# Boost decay of an isolated NAND channel by depletion-layer generation

A program-inhibited NAND string has both select transistors off. Its channel has been lifted to a potential $V_{ch}$ above the grounded p-type body. Electron–hole pairs generated in the depletion layer under the channel add electrons to it, and $V_{ch}$ falls. With

$$u=\sqrt{V_{ch}+\psi},\qquad K=\sqrt{2q\varepsilon N_a},\qquad G=\frac{q n_i}{\tau_g}\sqrt{\frac{2\varepsilon}{qN_a}},$$

the decay from $u_0$ at $t=0$ obeys

$$\boxed{\,2C(u_0-u)+K\ln\frac{u_0}{u}=G\,t\,}$$

Here $C$ is the capacitance per area of the whole stack between control gate and channel, $\varepsilon$ the permittivity of the semiconductor, $N_a$ the acceptor density, $n_i$ the intrinsic density and $q>0$ the elementary charge. The generation lifetime $\tau_g$ is defined by a pair generation rate $n_i/\tau_g$ per volume.

## Common model

Both derivations use these premises:

1. The string is planar and uniform over its area. Depth $x$ runs from the semiconductor surface into the body, whose neutral part has potential zero.
2. The channel is a thin sheet of electrons. The surface potential is $V_{ch}+\psi=u^2$, with constant $\psi=2(k_BT/q)\ln(N_a/n_i)$.
3. The depletion layer $0<x<W$ has charge density $-qN_a$. Mobile carriers crossing it are left out of the space charge.
4. Pairs are generated at the rate $n_i/\tau_g$ throughout this layer while $V_{ch}>0$. Electrons drift to the surface and holes to the body. Other leakage is absent.
5. Gate voltage and stored charge are constant during the pulse, and no current passes through the gate stack.

Gauss's law with zero field at $x=W$ gives the field, positive into the body:

$$E(x)=\frac{qN_a}{\varepsilon}(W-x).$$

Its integral over the layer is the surface potential,

$$u^2=\frac{qN_aW^2}{2\varepsilon},\qquad\text{so}\qquad W=\sqrt{\frac{2\varepsilon}{qN_a}}\;u .$$

The magnitude of the depletion charge per area is therefore $qN_aW=Ku$, and the generation current per area is $qn_iW/\tau_g=Gu$.

## Derivation 1: counting channel electrons

Let $Q_n$ be the magnitude of the electron charge per area in the channel. Let $V_F$ be the gate voltage less the flat-band voltage, which includes the shift due to stored charge. Gauss's law across the gate stack requires

$$C\,(V_F-u^2)=Q_n+Ku .$$

The left side is the charge that the gate stack balances in the semiconductor. The right side is that charge, split between channel and depletion layer. Solving for the channel part,

$$Q_n=C\,(V_F-u^2)-Ku .$$

The channel is isolated, so its electron charge grows at the rate at which generated electrons arrive:

$$\frac{dQ_n}{dt}=Gu .$$

Since $V_F$ is constant, differentiating the expression for $Q_n$ gives

$$-(2Cu+K)\frac{du}{dt}=Gu .$$

Divide by $u$ and separate the variables:

$$-\left(2C+\frac{K}{u}\right)du=G\,dt .$$

Integration from $u_0$ at time zero to $u$ at time $t$ yields

$$\int_u^{u_0}\left(2C+\frac{K}{u'}\right)du'=2C(u_0-u)+K\ln\frac{u_0}{u}=G\,t .$$

This is the stated law.

## Derivation 2: balancing electrical energy

This route does not count channel electrons. It equates the electrical energy supplied, less the energy stored, to the work that the field does on moving carriers. All energies are per area.

**Gate stack.** Let the stored sheet charge $\sigma$ sit between a capacitance $C_1$ towards the gate and $C_2$ towards the channel, with $1/C=1/C_1+1/C_2$. If the gate carries charge $Q_g$, the voltage across the stack and the energy in it are

$$v=\frac{Q_g}{C_1}+\frac{Q_g+\sigma}{C_2},\qquad
\mathcal E_s=\frac{Q_g^2}{2C_1}+\frac{(Q_g+\sigma)^2}{2C_2}.$$

At constant $\sigma$ these give $dQ_g=C\,dv$ and $d\mathcal E_s=v\,dQ_g$.

Let $V_E$ be the constant electrostatic potential of the gate relative to the neutral body. It equals the gate voltage less the work-function difference in volts. Then $v=V_E-u^2$. Moving $dQ_g$ from body to gate supplies the energy $V_E\,dQ_g$, of which the stack stores $v\,dQ_g$. The remainder is delivered to the semiconductor at the rate

$$(V_E-v)\frac{dQ_g}{dt}=u^2\,C\,\frac{d(V_E-u^2)}{dt}=-2Cu^3\frac{du}{dt}.$$

**Depletion layer.** The field energy stored there is

$$\mathcal E_d=\int_0^W\frac{\varepsilon E^2}{2}\,dx=\frac{q^2N_a^2W^3}{6\varepsilon}=\frac{K u^3}{3},$$

so it changes at the rate $Ku^2\,du/dt$.

**Work on the carriers.** At depth $x$, the electrons generated deeper down carry a current density $q(n_i/\tau_g)(W-x)$. The holes generated nearer the surface carry $q(n_i/\tau_g)x$. Both currents point into the body, and their sum is $Gu$ at every depth. The field therefore does work at the rate

$$\int_0^W Gu\,E\,dx=Gu\cdot u^2=Gu^3 .$$

Holes that fill the retreating edge of the layer do so where the field is zero, and their contribution to this rate vanishes.

**Balance.** Energy delivered to the semiconductor, less the increase of its stored energy, equals the work on the carriers:

$$-2Cu^3\frac{du}{dt}-Ku^2\frac{du}{dt}=Gu^3 .$$

Division by $u^3$ turns the left side into a total time derivative:

$$\frac{d}{dt}\left[2C(u_0-u)+K\ln\frac{u_0}{u}\right]=G .$$

The bracket is zero at $t=0$ and rises at the constant rate $G$. It therefore equals $Gt$, which is the stated law again.

## Solving for the channel potential

Define $a=2Cu_0/K$ and $b=Gt/K$. With $y=u/u_0$, the law becomes $ay+\ln y=a-b$. Taking the exponential and multiplying by $a$ gives $(ay)e^{ay}=a\,e^{a-b}$. The principal Lambert function $W_0$, defined by $W_0(z)e^{W_0(z)}=z$ for positive $z$, then gives

$$u(t)=\frac{u_0}{a}\,W_0\!\left(a\,e^{a-b}\right),\qquad
\Delta V=u_0^2-u^2,$$

where $\Delta V$ is the loss of channel potential. At constant gate voltage, the gate-to-channel voltage rises by the same $\Delta V$.

The rate of loss has a circuit form. From the differential equation,

$$-\frac{dV_{ch}}{dt}=\frac{2Gu^2}{2Cu+K}=\frac{Gu}{C+K/(2u)},\qquad \frac{K}{2u}=\frac{\varepsilon}{W}.$$

The generation current discharges the gate-stack capacitance and the depletion capacitance in parallel. The derivative of this rate with respect to $u$ is $4Gu(Cu+K)/(2Cu+K)^2$, which is positive. The discharge thus slows as $u$ falls, and the initial rate gives an upper bound:

$$\Delta V\le\frac{Gu_0t}{C+K/(2u_0)} .$$

## A program pulse at 85 °C

Consider a model planar charge-trap string during a program pulse of 10 µs. The parameters below are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---:|
| Relative permittivity of the semiconductor | 12 |
| Relative permittivity of the gate stack | 4 |
| Thickness of the gate stack | 12 nm |
| Acceptor density $N_a$ | 10¹⁷ cm⁻³ |
| Intrinsic density $n_i$ at the pulse temperature | 10¹² cm⁻³ |
| Generation lifetime $\tau_g$ | 10 ns |
| Initial channel potential | 7 V |
| Gate drive $V_F$ | 10 V |

**Step 1: initial state.** The temperature is 358.15 K, and $\psi$ is 0.711 V. The initial surface potential is 7.71 V, and the depletion width is 320 nm.

The charge balance gives an initial channel charge $Q_n$ of 0.00163 C/m². It is positive, so the electron sheet exists at the start. Generation then increases $Q_n$, so the sheet persists.

**Step 2: current and capacitances.** The initial generation current is 5.12 A/m². The gate stack contributes 0.00295 F/m², and the depletion layer contributes 3.32 × 10⁻⁴ F/m².

**Step 3: decay.** The dimensionless parameters are $a$ = 8.88 and, at the end of the pulse, $b$ = 0.0100. The Lambert solution gives a loss of 15.6 mV. Longer isolation of the same model string gives the following losses:

| Time (µs) | Loss from the decay law (mV) | Bound from the initial rate (mV) |
|---:|---:|---:|
| 10 | 15.595 | 15.604 |
| 100 | 155.17 | 156.04 |
| 1000 | 1473.8 | 1560.4 |

**Step 4: lifetime for a permitted loss.** Suppose that the channel may lose 0.1 V during the pulse. Set $u_1=\sqrt{u_0^2-\Delta V}$ and solve the law for the lifetime:

$$\tau_{\min}=\frac{q n_i\,t\,\sqrt{2\varepsilon/(qN_a)}}{2C(u_0-u_1)+K\ln(u_0/u_1)} .$$

The result is 1.55 ns. The assumed lifetime is longer, so the model string meets this limit.

The loss of channel potential $\Delta V$ is plotted against the isolation time $t$, with the lifetime held at the assumed 10 ns, the initial channel potential at 7 V and the other parameters of the model string unchanged. The decay law stays close to the bound from the initial rate at first, then falls increasingly below it as the discharge slows.

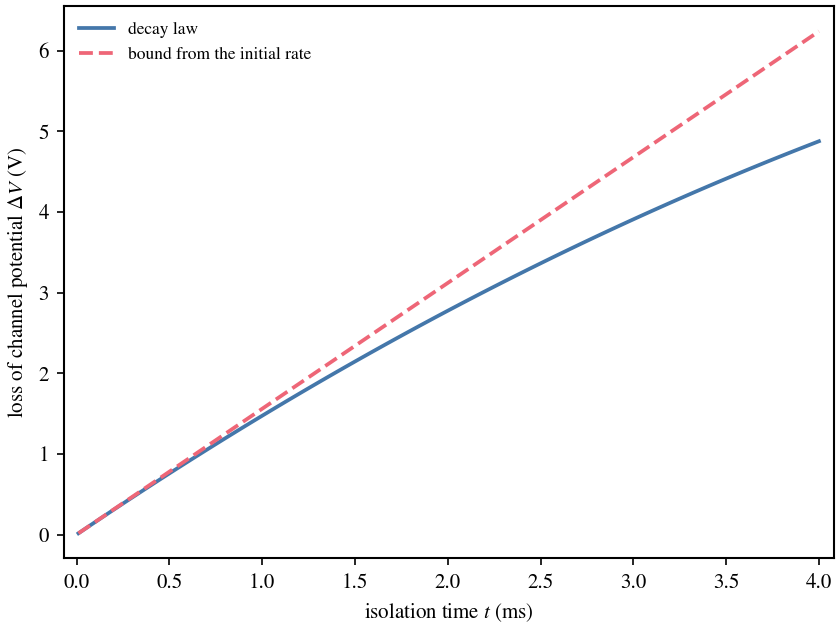

## What each route assumes

Both routes need the five common premises. In particular, both take the depletion width and the generation law as inputs, so their agreement does not test those inputs.

**Electron counting** further uses:

- Gauss's law across the gate stack, which fixes the channel charge through $V_F$;
- conservation of channel electrons, with generation as their sole source.

It needs no expression for field energy or for work on carriers.

**Energy balance** further uses:

- a linear, lossless gate stack with constant capacitances, so that $d\mathcal E_s=v\,dQ_g$;
- quasi-static fields, so that supplied energy is either stored in the field or spent as work on carriers;
- the current at every depth of the depletion layer, since the work depends on current and field together.

It needs neither the channel charge $Q_n$ nor its rate of change.